Dipole moment and diameter from the weight sums of a multiple-try move

Model and data

I take hard spheres of diameter σ, each with a central point dipole μ, as a model of the molecules of a polar process gas. Three of them touch in a row along a uniform field E ≥ 0. The outer two are frozen, with their dipoles along the field. The middle one rotates at T = 300 K, with u = cos θ measured from the field axis; rotation creates no overlap. In SI units each neighbour adds an axial field 2μ/(4πε₀σ³), so the energy U of the middle sphere obeys

−U/(k_B T) = au,  a = [μE + μ²/(πε₀σ³)]/(k_B T).  (1)

I want μ and σ from Monte Carlo runs that rotate this sphere with k = 8 uniform trials per move. Each run records R, the mean of W_old divided by the mean of W_new; both sums are defined below. The data are made up for this exercise and rounded, with independent standard errors:

E = 0:  R₁ = 1.358 ± 0.002
E = E₂ = 1.5 V/nm:  R₂ = 1.600 ± 0.002

A third run, at E₂/2 with one trial per move, accepts a fraction 0.207 ± 0.001 of its moves. I keep it as a check.

The move

Let p(x) be the target density and q(x,y) the density for proposing y from x. With a symmetric function λ, and p, q, λ positive, define w(y,x) = p(y)q(y,x)λ(x,y).

From x, I draw independent trials y₁, …, y_k from q(x,·) and pick y among them with probability w(y,x)/W_new, where W_new = Σ w(y_j,x). I then draw k − 1 reference points x_j from q(y,·), set x_k = x, form W_old = Σ w(x_j,y), and accept y with probability

min{1, W_new/W_old}.  (2)

Any of the k trials can be the chosen one, so the probability flux from x to y ≠ x is

k p(x)q(x,y) ⟨[w(y,x)/W_new] min{1, W_new/W_old}⟩
= k p(x)q(x,y) p(y)q(y,x) λ(x,y) ⟨min{1/W_new, 1/W_old}⟩.

The average runs over the k − 1 other trials and the k − 1 drawn reference points. Exchanging x and y swaps these two sets and the two sums, leaving the flux unchanged. Detailed balance holds, and p is stationary.

For trials uniform on the sphere, q = 1/(4π). If I also take λ constant, w is proportional to the Boltzmann factor f = exp(au). Dropping the common constant, W_new and W_old become sums of k Boltzmann factors, and (2) is the orientational-bias rule.

Forward problem

Write ⟨…⟩₀ for an average over uniform orientations, so that u is uniform on [−1, 1]. Then

z = ⟨f⟩₀ = sinh(a)/a,  ⟨f²⟩₀/z² = a coth a ≡ g(a).

I average over all attempts of a stationary run, accepted or not. The trials are uniform, so W_new has mean kz. W_old contains k − 1 uniform terms and the current orientation, whose density relative to the uniform one is f/z. Its mean is (k − 1)z + ⟨f²⟩₀/z. Hence

R = 1 + [g(a) − 1]/k.  (3)

Inversion

The derivative g′(a) = (sinh 2a − 2a)/(2 sinh² a) is positive for a > 0, and g rises from 1 without bound. Each R > 1 therefore fixes one positive a. Solving (3) gives a₁ = 3.861 and a₂ = 5.800. With Δ = a₂ − a₁, equation (1) yields

μ = k_B TΔ/E₂,  σ = [μ²/(πε₀k_B T a₁)]^(1/3).  (4)

As a grows at fixed k = 8, the ratio R plotted from (3) rises from 1, slowly at first, and then approaches the straight line 1 + (a − 1)/k. The levels R₁ and R₂ cross the curve at a₁ and a₂. Both crossings lie on the nearly straight part, so Δ = 1.939 is close to k(R₂ − R₁) = 1.936.

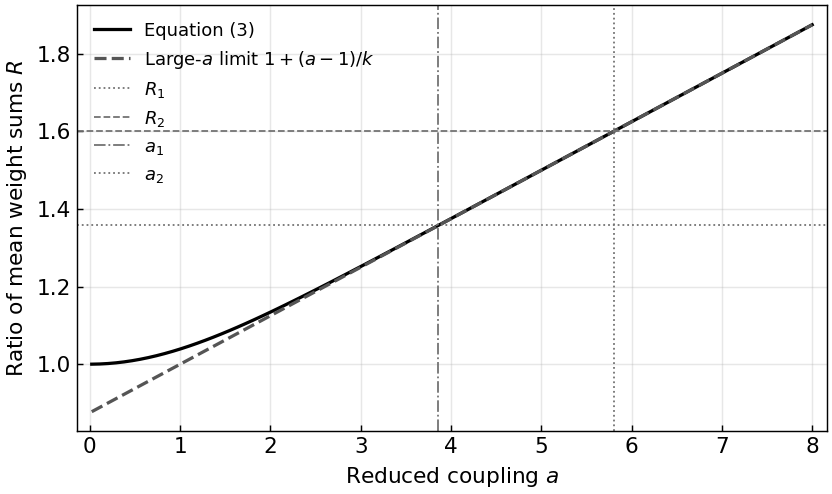

Errors

I treat T and E₂ as error-free and work to first order in the data errors. From (3), δa = k δR/g′(a), so a₁ and a₂ have independent standard errors s₁ = 0.0161 and s₂ = 0.0160. Logarithmic differentiation of (4) gives

δμ/μ = (δa₂ − δa₁)/Δ,
δσ/σ = c₂δa₂ − c₁δa₁,

with c₂ = 2/(3Δ) and c₁ = c₂ + 1/(3a₁). The relative variances are (s₁² + s₂²)/Δ² for μ and c₁²s₁² + c₂²s₂² for σ, and the relative covariance is (c₁s₁² + c₂s₂²)/Δ. The model's parameters are thus

μ = 1.605 ± 0.019 debye,
σ = 0.4010 ± 0.0035 nm,

with correlation coefficient 0.994. The combination μ²/σ³ is proportional to a₁ and has a relative error s₁/a₁ = 0.42 %. Dropping the covariance would raise this to 3.5 %, so I carry it along with the two errors.

Check through the acceptance rate

The mean acceptance is A_k = ⟨[f(x)/z] min{1, W_new/W_old}⟩₀, with all 2k orientations now independent and uniform. The terms of W_old are interchangeable in this average, so I may replace f(x) by W_old/k:

A_k = ⟨min{W_new, W_old}⟩₀/(kz) = 1 − ⟨|W_new − W_old|⟩₀/(2kz).  (5)

For k = 1, the smaller of two uniform cosines has density (1 − u)/2, which gives A₁ = 1 − coth a + 1/a. At E₂/2, equation (1) makes a = (a₁ + a₂)/2, so the predicted A₁ has standard error (1/a² − 1/sinh² a)√(s₁² + s₂²)/2. I obtain 0.2069 ± 0.0005, which agrees with the third run within the combined standard error.

For general k, the difference in (5) has zero mean and variance 2kz²(g − 1). The Cauchy–Schwarz inequality and (3) then give

A_k ≥ 1 − √[(R − 1)/2].

At E₂ this lower bound is 0.452 for 8 trials, more than twice the single-trial acceptance of 0.172 at the same field.